# When the guide resists tilt: two opposite dislocations in a line pattern

**Student:** I want to apply the interaction law for dislocations in a line pattern to guided lines, but I can't find the guide in it. With lines along $x$ and two dislocations separated by $(x,y)$, it reads

$$V_0=\frac{b_1b_2\sqrt{B_hK_h}}{4\sqrt{\pi\lambda|y|}}\,\exp\!\left(-\frac{x^2}{4\lambda|y|}\right),\qquad \lambda=\sqrt{K_h/B_h}.$$

Which symbol belongs to the guide?

**Lecturer:** None. The law assumes that turning the lines costs nothing. Let's find where that enters, then drop it.

Let $u(x,y)$ be the displacement of the lines along $y$. For small slopes and strains, take the energy of an unbounded film as

$$E=\frac12\int dx\,dy\left[B_h(\partial_yu)^2+K_h(\partial_x^2u)^2+g_h(\partial_xu)^2\right].$$

All three moduli are integrated over the film thickness. $B_h$ resists a change of spacing, $K_h$ resists bending, and $g_h$ resists tilt. The law $V_0$ has $g_h=0$.

**Student:** Why is that allowed at all? A tilted line looks like a distortion to me.

**Lecturer:** Take an unstressed pattern without a guide and rotate all of it by a small angle $\theta$. To first order $u=\theta x$. The energy can't change, because no direction is preferred. But the last term would add $g_h\theta^2/2$ per area, so $g_h=0$.

Now add a guide that favours the $x$ direction but no particular line position. Its energy per area, to second order in the tilt, is $g_h\theta^2/2$ with $\theta\approx\partial_xu$ and $g_h>0$. The symmetry argument is gone, and so is the reason for leaving out the term.

## Where the assumption enters

**Student:** Then show me the step in which it matters. With a dislocation present, $u$ isn't even single-valued.

**Lecturer:** So use its gradient $\mathbf w=(w_x,w_y)$, which is single-valued outside the cores. My sign convention is that a counterclockwise circuit around dislocation $i$ gives $\oint\mathbf w\cdot d\mathbf l=b_i$. Locally,

$$\partial_xw_y-\partial_yw_x=\sum_i b_i\,\delta(\mathbf r-\mathbf r_i).$$

With Fourier factors $e^{i\mathbf k\cdot\mathbf r}$ and measure $d^2k/(2\pi)^2$, this becomes $i(k_xw_y-k_yw_x)=\hat b$, where $\hat b=\sum_ib_ie^{-i\mathbf k\cdot\mathbf r_i}$. Each wavevector contributes

$$\tfrac12\left(B_h|w_y|^2+M|w_x|^2\right),\qquad M=g_h+K_hk_x^2.$$

The guide sits in $M$ and nowhere else.

**Student:** And the minimum under the constraint?

**Lecturer:** The Cauchy–Schwarz inequality gives

$$|k_xw_y-k_yw_x|^2\le\left(\frac{k_x^2}{B_h}+\frac{k_y^2}{M}\right)\left(B_h|w_y|^2+M|w_x|^2\right),$$

and equality can be reached. The minimum energy is therefore

$$E=\frac12\int\frac{d^2k}{(2\pi)^2}\,|\hat b|^2\,\frac{M}{k_y^2+(M/B_h)k_x^2}.$$

For the integral over $k_y$, set $a=|k_x|\sqrt{M/B_h}$ and use

$$\int_{-\infty}^{\infty}\frac{dk_y}{2\pi}\,\frac{e^{ik_yy}}{k_y^2+a^2}=\frac{e^{-a|y|}}{2a}.$$

Take an opposite pair, $b_1=-b_2=b$. Then $|\hat b|^2=2b^2[1-\cos(\mathbf k\cdot\mathbf r)]$. Writing $k$ for $|k_x|$,

$$E(x,y)=\frac{b^2}{2\pi}\int_0^{k_c}dk\,\frac{\sqrt{B_hM}}{k}\left[1-\cos(kx)\,e^{-k|y|\sqrt{M/B_h}}\right].$$

The cutoff $k_c$ stands for the cores. I send it to infinity once the part that depends on separation has been taken out.

**Student:** If I set $g_h=0$, do I get the old law back?

**Lecturer:** You do. Then $\sqrt{B_hM}/k=\sqrt{B_hK_h}$, and the decay rate along $y$ is $\lambda k^2$. The part that depends on separation is

$$-\frac{b^2\sqrt{B_hK_h}}{2\pi}\int_0^\infty dk\,\cos(kx)\,e^{-\lambda|y|k^2},$$

and this Gaussian integral equals $V_0$ with $b_1b_2=-b^2$. The assumption enters through $M$, in both the prefactor and the decay rate. The rate is proportional to $k^2$ because $M$ has no constant term. With the guide, the rate becomes $k\sqrt{g_h/B_h}$ as $k\to0$, so the Gaussian form is lost at long wavelengths.

## The first correction

**Student:** That worries me. If the long wavelengths change their character, can I expand in $g_h$ at all?

**Lecturer:** Check it on the force. Put the pair at $x=0$ with $y>0$, one dislocation straight across the lines from the other. The attraction is $f=\partial E/\partial y$:

$$f=\frac{b^2}{2\pi}\int_0^\infty dk\,M\,e^{-ky\sqrt{M/B_h}}.$$

Substitute $k=v/\sqrt{\lambda y}$ and define

$$\varepsilon=\frac{g_h\,y}{\sqrt{B_hK_h}}.$$

Then $M=(\sqrt{B_hK_h}/y)(v^2+\varepsilon)$, and the exponent becomes $-v\sqrt{v^2+\varepsilon}$. Dividing by the force without the guide,

$$f_0=\frac{b^2\sqrt{B_hK_h}}{8\sqrt{\pi\lambda}\,y^{3/2}},$$

leaves a function of one number:

$$\frac{f}{f_0}=R(\varepsilon)=\frac{4}{\sqrt\pi}\int_0^\infty dv\,(v^2+\varepsilon)\,e^{-v\sqrt{v^2+\varepsilon}}.$$

**Student:** And the expansion?

**Lecturer:** Write $q=v\sqrt{v^2+\varepsilon}$. The derivative of the integrand with respect to $\varepsilon$ is $(1-q/2)e^{-q}$. Its magnitude is at most $(1+q/2)e^{-q}$, which decreases with $q$. Since $q\ge v^2$, it stays below $(1+v^2/2)e^{-v^2}$. That bound is integrable and independent of $\varepsilon$, so we may differentiate under the integral at $\varepsilon=0$:

$$R'(0)=\frac{4}{\sqrt\pi}\int_0^\infty dv\left(1-\frac{v^2}{2}\right)e^{-v^2}=\frac{4}{\sqrt\pi}\left(\frac{\sqrt\pi}{2}-\frac{\sqrt\pi}{8}\right)=\frac32.$$

The first correction is therefore

$$\boxed{\frac{f}{f_0}=1+\frac32\,\frac{g_h\,y}{\sqrt{B_hK_h}}+\dots}$$

**Student:** The two parts have opposite signs. What are they?

**Lecturer:** The first comes from the factor $M$: tilt is stiffer, so each wavelength pulls harder. The second comes from the exponent: the distortion decays faster along $y$, so each wavelength reaches less far. The first part is four times the second, and the guide strengthens the attraction.

**Student:** The law I started from is an energy. Can you give me the correction in that form?

**Lecturer:** Integrate the extra force from zero separation:

$$\Delta E=\int_0^y\frac{3g_hb^2}{16\sqrt{\pi\lambda s}}\,ds=\frac{3g_hb^2}{8}\sqrt{\frac{y}{\pi\lambda}}.$$

Compared with $|V_0|=b^2\sqrt{B_hK_h}/(4\sqrt{\pi\lambda y})$, this is again $3\varepsilon/2$. Mind the two reference points, though. $V_0$ is zero at infinite separation, while $\Delta E$ is zero at zero separation and grows with distance.

## Two periods apart

**Student:** Now a size. Take lamellae like those of PS-b-PMMA, with opposite dislocations two periods apart.

**Lecturer:** I'll use a model lamellar film, so the results belong to the model and not to a particular PS-b-PMMA film. I assume a period of 28 nm, $B_h=$ 0.01 J/m², $K_h=$ 2.5 × 10⁻¹⁹ J and a guide stiffness $g_h=$ 10⁻⁴ J/m². Each dislocation adds or removes one period, so $b$ equals the period. The pair is separated across the lines.

These inputs give $\lambda=$ 5 nm, $y=$ 56 nm and $\varepsilon=$ 0.112. Then:

- Without the guide, the interaction energy is $V_0=$ −2.06 eV and the attraction is $f_0=$ 18.4 meV/nm.
- The first correction adds 0.346 eV to the pair energy, counted from zero separation.
- It raises the attraction by 16.8 %, or 3.09 meV/nm.

**Student:** How do I know the first correction is enough at that $\varepsilon$?

**Lecturer:** Evaluate $R(\varepsilon)$ in full for the same model:

| Separation across the lines | $\varepsilon$ | First correction to the force | Full change of the force |
|---|---|---|---|
| 1 period | 0.0560 | 8.40 % | 8.23 % |
| 2 periods | 0.112 | 16.8 % | 16.2 % |
| 4 periods | 0.224 | 33.6 % | 31.4 % |

In all three rows the first correction overshoots the full change. At two periods it overshoots by 3.8 % of that change.

## Far apart, and along the lines

**Student:** So for a weak enough guide I can forget about it?

**Lecturer:** At a fixed separation, yes, since $\varepsilon\to0$ as $g_h\to0$. At a fixed guide stiffness, $\varepsilon$ grows with $y$. Put $v=t/\sqrt\varepsilon$ in $R$:

$$R=4\sqrt{\frac{\varepsilon}{\pi}}\int_0^\infty dt\left(1+\frac{t^2}{\varepsilon^2}\right)e^{-t\sqrt{1+t^2/\varepsilon^2}}.$$

As $\varepsilon\to\infty$ the integral tends to 1. Hence

$$f\to\frac{b^2\sqrt{B_hg_h}}{2\pi y}.$$

The attraction falls as $1/y$ instead of $y^{-3/2}$. However weak the guide, it sets the law at large enough distance.

The scaled separation $\varepsilon$ runs along the horizontal axis of the plot, and the force ratio $f/f_0$ for a pair straight across the lines depends on nothing else. The full result $R(\varepsilon)$ starts out along the first correction, then falls below it and joins the far-apart limit $4\sqrt{\varepsilon/\pi}$.

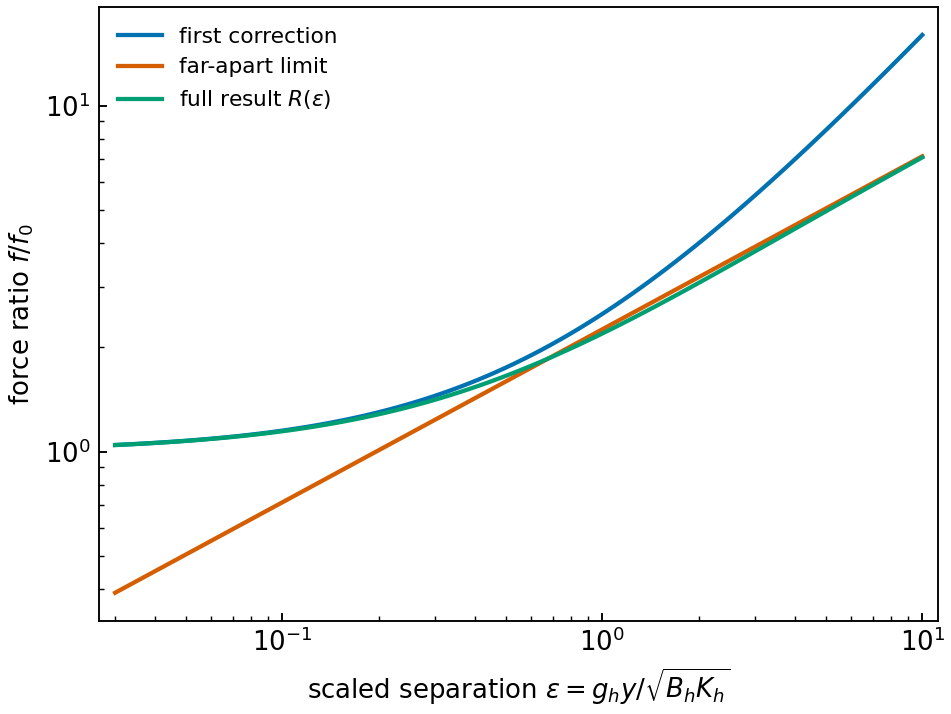

**Student:** You put the pair across the lines. What if I separate it along them?

**Lecturer:** Then there is no percentage to quote. For fixed $x\ne0$, $V_0$ vanishes as $y\to0$. The guide's contribution doesn't. At $y=0$ the derivative of the pair energy with respect to $g_h$, taken at $g_h=0$, is

$$\frac{b^2}{4\pi\lambda}\int_0^\infty dk\,\frac{1-\cos kx}{k^2}=\frac{b^2|x|}{4\pi\lambda}\int_0^\infty dt\,\frac{\sin t}{t}=\frac{b^2|x|}{8\lambda},$$

where the middle step is an integration by parts. To first order in $g_h$ at fixed $x$, the guide adds $g_hb^2|x|/(8\lambda)$. That is an attraction along the lines, in a direction where the law without tilt stiffness gives no force.

**Student:** So the missing symbol is $g_h$, and across the lines I compare $g_hy$ with $\sqrt{B_hK_h}$.

**Lecturer:** Yes. Across the lines that ratio, times $3/2$, is the first relative correction to the force. Along the lines, the guide supplies the leading force itself.